Student: My gas holds B, C, H and Cl. Four elements allow three solids, so boron, B₄C and graphite should deposit together at any temperature I like. What stops them?

Lecturer: Their formulas are not independent. Let us count. Fix T and P freely, with an ideal gas and pure solids. N elements have N chemical potentials μᵢ. A solid with aᵢ atoms of element i per formula unit demands

Σ aᵢμᵢ = G(solid).

S solids with linearly independent formulas give S equations. The condition that the partial pressures add up to P gives one more. Without tuned values, S + 1 ≤ N, so S ≤ N − 1.

Boron, B₄C and graphite give two independent formulas, since B₄C = 4 B + C. Their third equation requires the Gibbs energy of 4 B + C → B₄C to vanish, and that tunes T. I assume that this energy is negative. Then B₄C and graphite together leave boron undersaturated.

Student: And N − 1 independent solids really fix the gas?

Lecturer: They leave a line in the space of potentials. Along it each partial pressure is constant or exponential, so the total is a convex function. It meets a generic P at isolated points, two at most. Each point is one invariant gas composition.

A feed that splits into this gas and the N − 1 solids is a sum of their compositions with positive weights. In atom fractions such feeds fill a simplex with N vertices, the gas and the solids. Its sides are flat because its vertices do not move.

Student: But I have two solids and four elements. One vertex does move.

Lecturer: It does, with the chlorine share

χ = Cl/(H + Cl), counted in atoms.

Neither solid takes up H or Cl, so the gas keeps the χ of the feed. At fixed χ, hydrogen and chlorine enter as one component. That makes three components and two solids, and the field is a triangle with vertices gas, B₄C and graphite. As χ varies, the gas vertex traces a curve and the triangles sweep out the full field.

Student: Could one χ have two gases?

Lecturer: No, if every gas molecule contains H or Cl. Hold the H and Cl amounts fixed, and let the solids set μ(B) and μ(C). Equilibrium minimises G(gas) − μ(B)N(B) − μ(C)N(C). For an ideal gas this function is strictly convex except along proportional changes of all amounts, which the fixed H and Cl forbid. So there is one minimum.

Student: Then I add methane, and the gas must become richer in carbon.

Lecturer: Methane also brings hydrogen and lowers χ. Remove two H₂ for each added CH₄ and χ stays put. Inside the triangle the gas then keeps its composition, and graphite takes the extra carbon.

Use b and c for the boron and carbon atoms in the feed per H + Cl atom, and b_g and c_g for those in the gas. The solids now lie at infinity, and the triangle becomes a wedge with its tip at the gas. Atom balances give, per H + Cl atom,

n(B₄C) = (b − b_g)/4
n(graphite) = c − c_g − (b − b_g)/4.

Both are positive inside the wedge. Each side of the wedge is the line on which one of them vanishes.

Student: Fine, that is geometry. Where is the tip?

Lecturer: That needs a gas model. Assume four species: H₂, HCl, CH₄ and BCl₃. The two reactions are

C + H₂ + H₂ = CH₄, constant K_C
¼ B₄C + 3 HCl = BCl₃ + (3/2)(H₂) + ¼ C, constant K_B.

With mole fractions x and standard pressure p°, mass action reads

x(CH₄) = κ x(H₂)², κ = K_C P/p°
x(BCl₃) = β x(HCl)³/x(H₂)^(3/2), β = K_B (P/p°)^(1/2).

Student: So temperature, pressure and two reaction energies collapse into κ and β?

Lecturer: Yes, and χ is the third number. Both tip coordinates depend on κ, β and χ alone. Temperature acts through K_C and K_B. At fixed T, κ grows as P and β as √P.

Let f be the fraction of chlorine bound in BCl₃. Per H + Cl atom the gas holds χf/3 of BCl₃ and χ(1 − f) of HCl. Call the amount of H₂ A, that of CH₄ M, and the total n. Then b_g = χf/3 and c_g = M. Define

D = 1 − 2χ + χf, E = χ − 2χf/3.

The hydrogen balance is A/2 + M = D/4, and the total is n = A + M + E. Methane mass action, Mn = κA², becomes a quadratic with the positive root

A = [−E + √(E² + (1 + 4κ)D(D/4 + E))]/(1 + 4κ).

Boron mass action closes the system:

(f/3) A^(3/2) n^(1/2) = βχ²(1 − f)³. (1)

Student: Start with κ. What does it do by itself?

Lecturer: Take χ → 0 at fixed β. Then D = 1 and E = 0, so A = 1/(2√(1 + 4κ)) and

c_g = ¼[1 − 1/√(1 + 4κ)].

Expanding the root gives

small κ: c_g ≈ κ/2 − 3κ²/2
large κ: c_g ≈ ¼ − 1/(8√κ).

The first regime is hydrogen with a little methane, the second is methane with a little hydrogen. The leading terms κ/2 and ¼ meet at κ = ½, that is, at P = p°/(2K_C).

Student: And β? I expect boron in the gas to vanish as β → 0.

Lecturer: That depends on χ. Let κ → 0, so A = D/2 and n = (3 − χf)/6. Equation (1) becomes

(f/3)[(1 − 2χ + χf)/2]^(3/2) [(3 − χf)/6]^(1/2) = βχ²(1 − f)³. (2)

For small β there are three cases.

χ < ½: f ≈ 12βχ²/(1 − 2χ)^(3/2).

χ = ½: the first bracket is f/4, so f ≈ (6√2 β)^(2/5).

χ > ½: chlorine outnumbers hydrogen. HCl cannot hold it all, and BCl₃ is the one other chloride in the model. So f tends to f₀ = (2χ − 1)/χ. Put f = f₀ + ε in (2). The first bracket is χε/2, and solving for ε gives

f ≈ f₀ + 6β^(2/3)(1 − χ)²/[χ(2χ − 1)^(2/3)(2 − χ)^(1/3)].

Student: So my expectation fails above χ = ½. What about large β?

Lecturer: Then f → 1. Put f = 1 on the left of (2) and solve for the small quantity on the right:

1 − f ≈ {[(1 − χ)/2]^(3/2) [(3 − χ)/6]^(1/2)/(3βχ²)}^(1/3).

The approach to full binding goes as β^(−1/3), hence as P^(−1/6) while κ stays small.

The crossover is where half the chlorine sits in BCl₃. Setting f = ½ in (2) gives

β½ = [4/(3χ²)] [(2 − 3χ)/4]^(3/2) [(6 − χ)/12]^(1/2), χ < 2/3.

For χ ≥ 2/3, f₀ is already at least ½, so there is no such crossover.

Student: Now vary χ itself. Does dilute chlorine mean little boron in the gas?

Lecturer: At fixed β, yes. For small χ, (2) reduces to f(1 − 3χ)/12 ≈ βχ², so

b_g = χf/3 ≈ 4βχ³(1 + 3χ).

Methane follows from M = κA²/n with A ≈ (1 − 2χ)/2 and n ≈ ½:

c_g ≈ (κ/2)(1 − 4χ).

Student: Suppose β is large while χ is small. Which limit wins?

Lecturer: Their combination decides. Let χ → 0 with λ = 12βχ² held fixed. Equation (2) becomes f/(1 − f)³ = λ, which gives

small λ: f ≈ λ − 3λ²
large λ: f ≈ 1 − λ^(−1/3).

Half binding lies at λ = 4, or χ = 1/√(3β). This is the small-χ form of β½.

At the other end put χ = 1 − δ with small δ. Then f₀ ≈ 1 − δ and the added term is of order δ², so

f ≈ 1 − δ, b_g ≈ (1 − 2δ)/3.

The scarce hydrogen goes into HCl, and each HCl takes one chlorine atom away from BCl₃.

Equation (2), which holds for κ → 0, joins all these limits: its solution f is plotted against χ for four fixed values of β, together with the limit β → 0. As β falls, the curves sink towards zero below χ = ½, but only towards f₀ above it. Half binding moves to larger χ on the way, yet never beyond χ = 2/3.

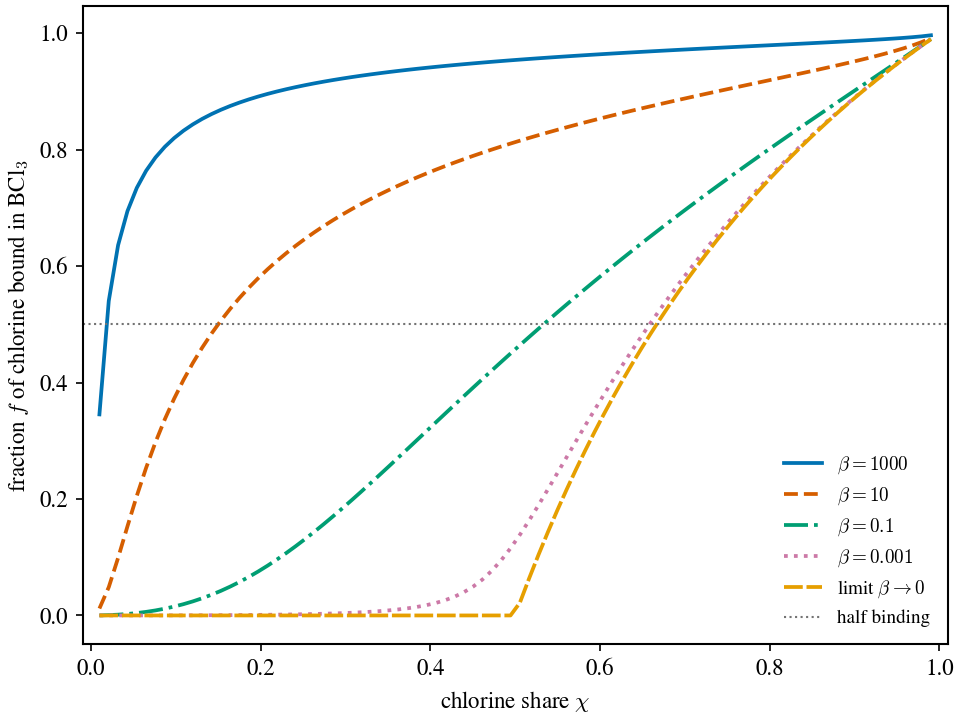

Student: Give me numbers, then.

Lecturer: Take T = 1400 K, P = 10 kPa, p° = 100 kPa and χ = 0.1. Assume reaction Gibbs energies of 60 kJ/mol for the methane reaction and −10 kJ/mol for the BCl₃ reaction. The results belong to this model. With K = exp(−ΔG/RT),

κ = 5.77 × 10⁻⁴, β = 0.747.

Solving (1) with the full expression for A gives

f = 0.0923
b_g = 0.00308
c_g = 1.89 × 10⁻⁴.

The small-χ law, f ≈ 12βχ²(1 + 3χ), gives 0.116 instead.

In atom fractions the triangle has these vertices:

gas: B 0.00307, C 1.89 × 10⁻⁴, the rest H and Cl
B₄C: B 0.8, C 0.2
graphite: C 1.

Student: How far am I from the crossovers?

Lecturer: In the κ → 0 equation at this β, half binding lies at χ = 0.364, above your χ. The methane crossover on the χ → 0 edge lies at P = 8.66 MPa, above your pressure.

Student: And does my feed codeposit graphite? All my chlorine comes in as BCl₃, and I supply 0.02 carbon atoms per H + Cl atom.

Lecturer: Then b = χ/3, and b − b_g = χ(1 − f)/3. The fraction of boron that deposits is 1 − f, here 90.8 %. Graphite appears once c exceeds

c_g + χ(1 − f)/12 = 0.00775.

Your feed lies above that, inside the wedge. Per H + Cl atom it yields 0.00756 formula units of B₄C and 0.0122 atoms of graphite.

Student: That last number looks tiny. Can I ignore it?

Lecturer: Turn it into a thickness. Graphite with AB stacking has four atoms in a cell of volume (√3/2)a²c_L. The compiled lattice constants are a = 2.461 Å (300 K, Wikipedia) and c_L = 6.7076 Å (297 K, Lebedeva 2016). Let 1 mol of H + Cl atoms pass per square metre of surface and reach equilibrium. The graphite alone, spread as a dense layer and measured at room temperature, is 64.9 nm thick.

Student: So to get rid of it I lower c at fixed χ and b?

Lecturer: Yes. The gas stays the same until c reaches the threshold, while the graphite amount falls linearly to zero. Just below the threshold only B₄C is left, the count returns one degree of freedom, and the gas composition begins to follow the feed.